**Claim:** Once the thallium nucleus is given its real size, the potential is bounded, and any region still deeper than the gap between the electron and positron continua is confined to the nucleus.

The first half is true. The second can be checked for hydrogen-like Tl⁸⁰⁺, treated as a single Dirac electron in the field of a Gaussian charge of roughly the right radius, without QED. The gap width, $2c^2$ in atomic units, is 1.022 MeV.

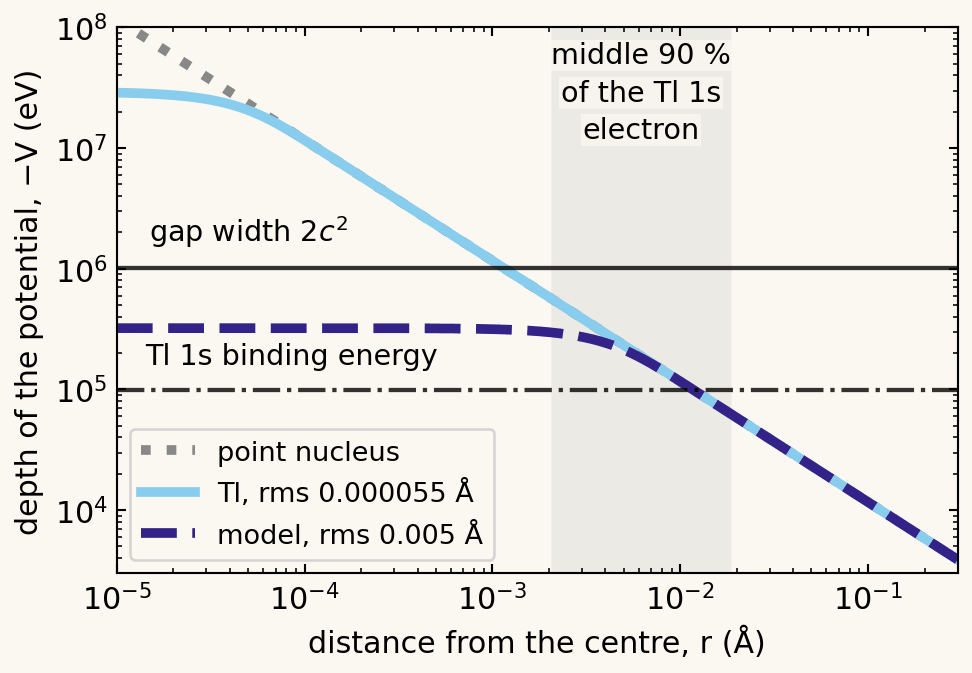

Follow the light blue curve down to the solid horizontal line and call the radius of that crossing $r_c$. Divide it by the rms radius in the legend. The quotient is far above one, and at $r_c$ the dotted point-nucleus curve has long since merged with the blue one. The outer boundary of the deep region is therefore set by $Z$ alone. Finite size caps the depth further in, but the cap sits about one and a half decades above the line.

**What the cap does to the energy**

The grey band shows where the 1s electron is, using the point-nucleus density, with 5 % of the probability to its left. Near the centre the enclosed probability grows as $r^{2\gamma+1}$, with $\gamma=\sqrt{1-(Z/c)^2}=0.807$, hence as $r^{2.61}$. Scaling from the left edge of the band down to $r_c$ leaves about 1 % of the electron in the deep region. Scaling on to the nuclear rms radius leaves

$$0.05\left(\frac{5.5\times10^{-5}}{2.0\times10^{-3}}\right)^{2.61}\approx 4\times10^{-6}.$$

Around $3\times10^{-5}$ Å the dotted and blue curves differ by roughly $10^7$ eV. The product is a shift of some 40 eV. The full calculation gives 60 eV on a binding energy of 98.8 keV, or 0.06 %. On the scale of the binding energy, the finite size is a small correction, even though it changes the central potential without limit.

**What the deep region does to a basis set**

A basis function can sit where the electron hardly ever is. In a dual-kinetic-balance basis, a radial function $f$ can enter as an electron-like spinor, whose small component is derived from $f$, or as a positron-like spinor, whose large component is derived from it. If $f$ oscillates with a wave number far above $2c$, the free energy of the electron-like spinor does not grow indefinitely. Measured from the rest energy, it saturates at $2c^2$. In a potential, its mean energy is then

$$\varepsilon \approx 2c^2-\langle -V\rangle .$$

This lies inside the gap, $-2c^2<\varepsilon<0$, wherever the mean depth is between $2c^2$ and $4c^2$. Since the depth falls as $1/r$ here, a narrow packet meets that condition between $r_c/2$ and $r_c$, entirely outside the nucleus.

Take a packet centred at $7.5\times10^{-4}$ Å, about 14 rms radii out. Read the blue curve there and subtract the depth from the gap width: the result is about half an MeV below zero. When such a packet, with wave number $2\times10^5$ Å⁻¹, was added to the electron-like set alone for the $s_{1/2}$ states, a spurious level appeared at −536.6 keV. That is more than five times the true 1s binding energy. The nuclear radius hardly enters this number, because the potential at the packet is already Coulombic.

The deep region makes such a level possible, not inevitable. The same basis without the packet gave the correct number of bound levels in the energy window examined.

**How large would the nucleus have to be?**

For a potential that is nowhere deeper than $2c^2$, dual kinetic balance can be proved free of spurious limits as the basis grows. The central depth of a Gaussian charge scales as the inverse of its radius, so the height of the blue plateau above the solid line gives the required swelling directly: a factor of 29, to an rms radius of $1.6\times10^{-3}$ Å. That is already close to the left edge of the grey band.

The dashed curve belongs to a fictitious nucleus well on the safe side, 91 times the size of the thallium one. It leaves the blue curve inside the band, where the electron is, and the 1s level rises by 27.7 keV relative to a point nucleus, or 28 % of the binding energy.

The small-nucleus rule, a shift proportional to $r_{\mathrm{rms}}^{2\gamma}$, would have predicted

$$60.4\ \text{eV}\times 91^{1.613}\approx 87\ \text{keV}.$$

It overshoots threefold because it extends the power-law density near the centre into a region where the 1s density has turned over and the potential change reaches through much of the orbital.

For this packet, the effective remedy lies in the basis. Adding the same function to the positron-like set as well couples the two spinors and pushes the upper level to +980 keV, clear of the gap. The count of bound $s_{1/2}$ levels in the window returns to its correct value, with the nucleus left at its original size.